\section*{Question}

A lamellar diblock copolymer film of the PS-\textit{b}-PMMA kind can be ordered in two ways: swollen in acetone vapour at temperature $T_s$, or dry and heated to $T_h$. Let $\phi$ be the polymer volume fraction in the swollen film. Derive the logarithm of the acceleration caused by solvent at fixed temperature, split it into a local-mobility part and a segregation part, and compare the swollen film with the heated melt.

\section*{Premises and conventions}

\begin{enumerate}
\item Polymer segments and solvent molecules each occupy one site of volume $v_0$. A chain has $N$ segments, and there are no empty sites in the count of volume fractions. The free volume described next is part of the site volumes.
\item The free volume $v$ near a segment is exponentially distributed with mean $f v_0$. A segment moves when an attempt finds $v\ge b v_0$. Attempts are independent and separated by a time $\tau_a$.
\item Free volume is additive: $f(\phi,T)=\phi f_P(T)+(1-\phi)f_S(T)$, with $f_P$ for polymer and $f_S$ for solvent.
\item The solvent is neutral, so its interaction parameter $\chi_S$ is the same with both blocks. The domains are large, each contains one kind of block, and both have polymer fraction $\phi$.
\item Relaxation of the pattern requires a chain to place $\alpha N$ of its segments in the foreign domain. The rate of this event is the segmental rate times the Boltzmann factor of its free-energy barrier, divided by a constant $M$. Chain-conformation contributions are contained in $M$.
\item The quantities $b$, $\alpha$, $M$ and $\tau_a$ do not depend on $\phi$ or $T$. The resulting law is applied to every state compared below, including the dry reference state at $T_s$.
\end{enumerate}

The parameter $\chi(T)$ between the blocks is defined per site, with interaction free energy $k_BT\chi\phi_A\phi_B$. The symbol $\ln$ denotes the natural logarithm.

\section*{Solution}

\subsection*{Step 1: segmental time}

By premise 2, the probability that one attempt succeeds is
\begin{equation}
P=\int_{b v_0}^{\infty}\frac{1}{f v_0}\,e^{-v/(f v_0)}\,dv=e^{-b/f}.
\label{eq:P}
\end{equation}
The number $k$ of attempts up to the first success has the geometric distribution $P(1-P)^{k-1}$, whose mean is
\begin{equation}
\sum_{k=1}^{\infty}kP(1-P)^{k-1}=\frac{1}{P}.
\end{equation}
The mean segmental time is therefore
\begin{equation}
\tau_{\rm seg}=\frac{\tau_a}{P}=\tau_a e^{b/f}.
\label{eq:seg}
\end{equation}

\subsection*{Step 2: segregation barrier}

Move $n$ segments of type A from an A domain to a B domain of $V$ sites. To keep the polymer fraction at $\phi$ in both domains, $n(1-\phi)/\phi$ solvent molecules move with them. The B domain then has $V+n/\phi$ sites, and its fraction of A segments is
\begin{equation}
a=\frac{n}{V+n/\phi},\qquad \phi_B=\phi-a.
\end{equation}
The polymer--solvent interaction per site is $k_BT\chi_S\phi(1-\phi)$ in both domains, before and after the move. The total number of sites is unchanged, so this contribution cancels. The mixing entropy of the solvent cancels for the same reason: it depends on the solvent fraction, which stays at $1-\phi$ on every site. What remains is the contact between A and B segments:
\begin{equation}
\frac{\Delta F}{k_BT}=\chi\left(V+\frac{n}{\phi}\right)a(\phi-a)
=\chi n(\phi-a).
\end{equation}
For a large domain $a\to0$ as $V\to\infty$. With $n=\alpha N$ this gives
\begin{equation}
\frac{\Delta F}{k_BT}=\alpha\chi N\phi.
\label{eq:barrier}
\end{equation}
The factor $\phi$ arises because solvent replaces a fraction $1-\phi$ of the unfavourable contacts. The argument also covers the dry melt, for which $\phi=1$ and no solvent moves.

\subsection*{Step 3: relaxation time}

Premise 5 gives the event rate
\begin{equation}
\frac{1}{t}=\frac{1}{M\tau_{\rm seg}}\,e^{-\Delta F/(k_BT)}.
\end{equation}
Inserting \eqref{eq:seg} and \eqref{eq:barrier}, and writing $t_0=M\tau_a$, we obtain
\begin{equation}
t(\phi,T)=t_0\exp\left[\frac{b}{f(\phi,T)}+\alpha\chi(T)N\phi\right].
\label{eq:law}
\end{equation}

\subsection*{Step 4: acceleration at one temperature}

Let $t_{\rm dry}=t(1,T)$ and $t_{\rm swollen}=t(\phi,T)$. In the ratio the common factor $t_0$ cancels. Taking the logarithm turns the quotient of exponentials into a difference of exponents:
\begin{equation}
\boxed{\;
\ln\frac{t_{\rm dry}}{t_{\rm swollen}}
=b\left[\frac{1}{f(1,T)}-\frac{1}{f(\phi,T)}\right]
+\alpha\chi(T)N(1-\phi).
\;}
\label{eq:main}
\end{equation}
By \eqref{eq:seg}, the first term is the logarithm of the ratio of segmental times. By \eqref{eq:barrier}, the second is the reduction of the barrier in units of $k_BT$. These are the free-volume and segregation parts of the acceleration.

Additivity makes the first part explicit. Let $\Delta=f_S-f_P$ at the chosen temperature. Since $f(\phi)-f_P=(1-\phi)\Delta$,
\begin{equation}
b\left[\frac{1}{f_P}-\frac{1}{f(\phi)}\right]
=\frac{b(1-\phi)\Delta}{f_P f(\phi)}.
\label{eq:explicit}
\end{equation}
For $\Delta>0$, $\chi>0$ and $\phi<1$, both parts are positive, so solvent shortens the relaxation time. The ratio of the free-volume part to the segregation part is
\begin{equation}
\frac{b\Delta}{\alpha\chi N f_P f(\phi)}.
\end{equation}
Because $f(\phi)$ rises on dilution, this ratio falls: the segregation part gains relative weight as more solvent enters.

\subsection*{Step 5: comparison with a heated melt}

The heated melt has $\phi=1$ and $T=T_h$; the swollen film has fraction $\phi$ and $T=T_s$. Both the free volume and $\chi$ must be taken at the temperature of the respective state. From \eqref{eq:law},
\begin{equation}
\begin{aligned}
\Lambda&\equiv\ln\frac{t(1,T_h)}{t(\phi,T_s)}\\
&=b\left[\frac{1}{f_P(T_h)}-\frac{1}{f(\phi,T_s)}\right]
+\alpha N\left[\chi(T_h)-\phi\chi(T_s)\right].
\end{aligned}
\label{eq:heated}
\end{equation}
A positive $\Lambda$ means that the swollen film relaxes faster. For $T_h=T_s$, equation \eqref{eq:heated} reduces to \eqref{eq:main}.

The same result can be read as a competition between two accelerations. Insert the dry reference time $t(1,T_s)$ in numerator and denominator:
\begin{equation}
\Lambda=
\underbrace{\ln\frac{t(1,T_s)}{t(\phi,T_s)}}_{S\ \text{(solvent)}}
-\underbrace{\ln\frac{t(1,T_s)}{t(1,T_h)}}_{H\ \text{(heat)}}.
\label{eq:SH}
\end{equation}
The swollen film has the lower segregation barrier, in units of its own $k_BT$, when $\phi<\chi(T_h)/\chi(T_s)$.

\subsection*{Step 6: polymer fraction at equal times}

Define
\begin{equation}
E=\frac{b}{f_P(T_h)}+\alpha N\chi(T_h),\qquad
G=\alpha N\chi(T_s),
\end{equation}
and take $f_S$ and $\Delta>0$ at $T_s$, with $G>0$. Then $f(\phi,T_s)=f_S-\Delta\phi$, and $\Lambda=0$ requires
\begin{equation}
\frac{b}{f_S-\Delta\phi}+G\phi=E.
\end{equation}
Multiplication by $f_S-\Delta\phi$ and collection of powers give
\begin{equation}
G\Delta\phi^2-(Gf_S+E\Delta)\phi+Ef_S-b=0.
\end{equation}
The discriminant is
\begin{equation}
(Gf_S+E\Delta)^2-4G\Delta(Ef_S-b)
=(Gf_S-E\Delta)^2+4G\Delta b>0.
\end{equation}
At $\phi=f_S/\Delta$, where the free volume would vanish, the quadratic equals $-b<0$. This point therefore lies between the two roots. Positive free volume requires $\phi<f_S/\Delta$ and selects the smaller root:
\begin{equation}
\phi_c=\frac{Gf_S+E\Delta-\sqrt{(Gf_S-E\Delta)^2+4G\Delta b}}{2G\Delta}.
\label{eq:phic}
\end{equation}
Moreover,
\begin{equation}
\frac{\partial\ln t(\phi,T_s)}{\partial\phi}
=\frac{b\Delta}{(f_S-\Delta\phi)^2}+G>0.
\end{equation}
Thus, if $0<\phi_c<1$, the swollen film is faster than the heated melt for $\phi<\phi_c$ and slower for $\phi_c<\phi\le1$.

\subsection*{Step 7: numerical illustration}

Consider a model PS-\textit{b}-PMMA film in acetone vapour at $T_s=298$ K with $\phi=0.7$, and the same film as a dry melt at $T_h=453$ K. The chain length and all material parameters in the following table are assumed, as is the form $\chi(T)=\chi_0+\chi_1/T$. The results belong to this model.

\begin{center}
\begin{tabular}{ll}
Assumed parameter & Value\\
\hline
$N$ & 1000\\
$b$ & 1\\
$\alpha$ & 0.25\\
$f_P(T_s)$ & 0.025\\
$f_S(T_s)$ & 0.125\\
$f_P(T_h)$ & 0.06\\
$\chi_0$ & 0.03\\
$\chi_1$ & 4 K
\end{tabular}
\end{center}

The free-volume fraction of the swollen film is
\begin{equation}
f(\phi,T_s)=\phi f_P(T_s)+(1-\phi)f_S(T_s)=0.0550,
\end{equation}
and the interaction parameters are $\chi(T_s)=0.0434$ and $\chi(T_h)=0.0388$.

At the fixed temperature $T_s$, equation \eqref{eq:main} gives a free-volume part of $21.818$ and a segregation part of $3.257$. Their sum is $S=25.075$. Heating the dry film from $T_s$ to $T_h$ gives $H=24.482$.

For the direct comparison, the two terms of \eqref{eq:heated} are
\begin{equation}
\begin{aligned}
b\left[\frac{1}{f_P(T_h)}-\frac{1}{f(\phi,T_s)}\right]&=-1.515,\\
\alpha N\left[\chi(T_h)-\phi\chi(T_s)\right]&=2.109.
\end{aligned}
\end{equation}
Hence
\begin{equation}
\Lambda=0.593,\qquad
\frac{t(1,T_h)}{t(\phi,T_s)}=e^{\Lambda}=1.81.
\end{equation}
The negative first term shows that segments move more slowly in the swollen film than in the heated melt. The lower segregation barrier outweighs this, and the swollen film relaxes faster. Equation \eqref{eq:phic} gives equal times at $\phi_c=0.713$, which lies above the chosen $\phi$ and confirms the sign of $\Lambda$.

Step 5 is illustrated by plotting $\Lambda$ and the two terms of \eqref{eq:heated} against $\phi$, with $T_s=298$ K, $T_h=453$ K and the parameters of the table held fixed. Both terms fall as $\phi$ rises, and their sum crosses zero at $\phi_c=0.713$. Between $\phi=0.650$ and $\phi_c$ the free-volume term is already negative, but the segregation term keeps the swollen film faster than the heated melt.

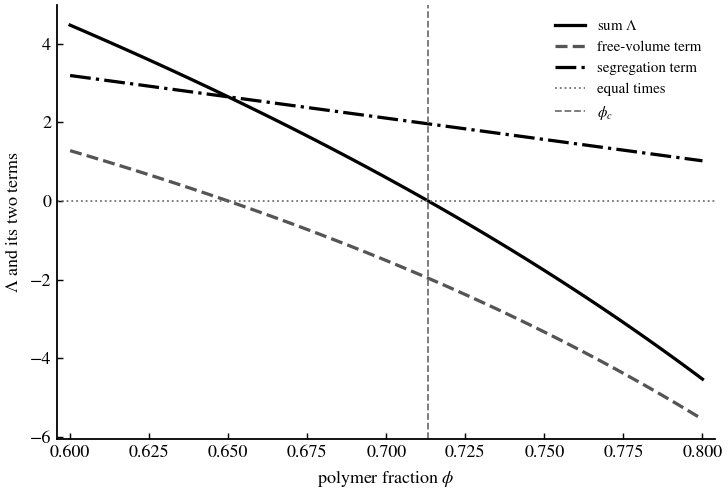

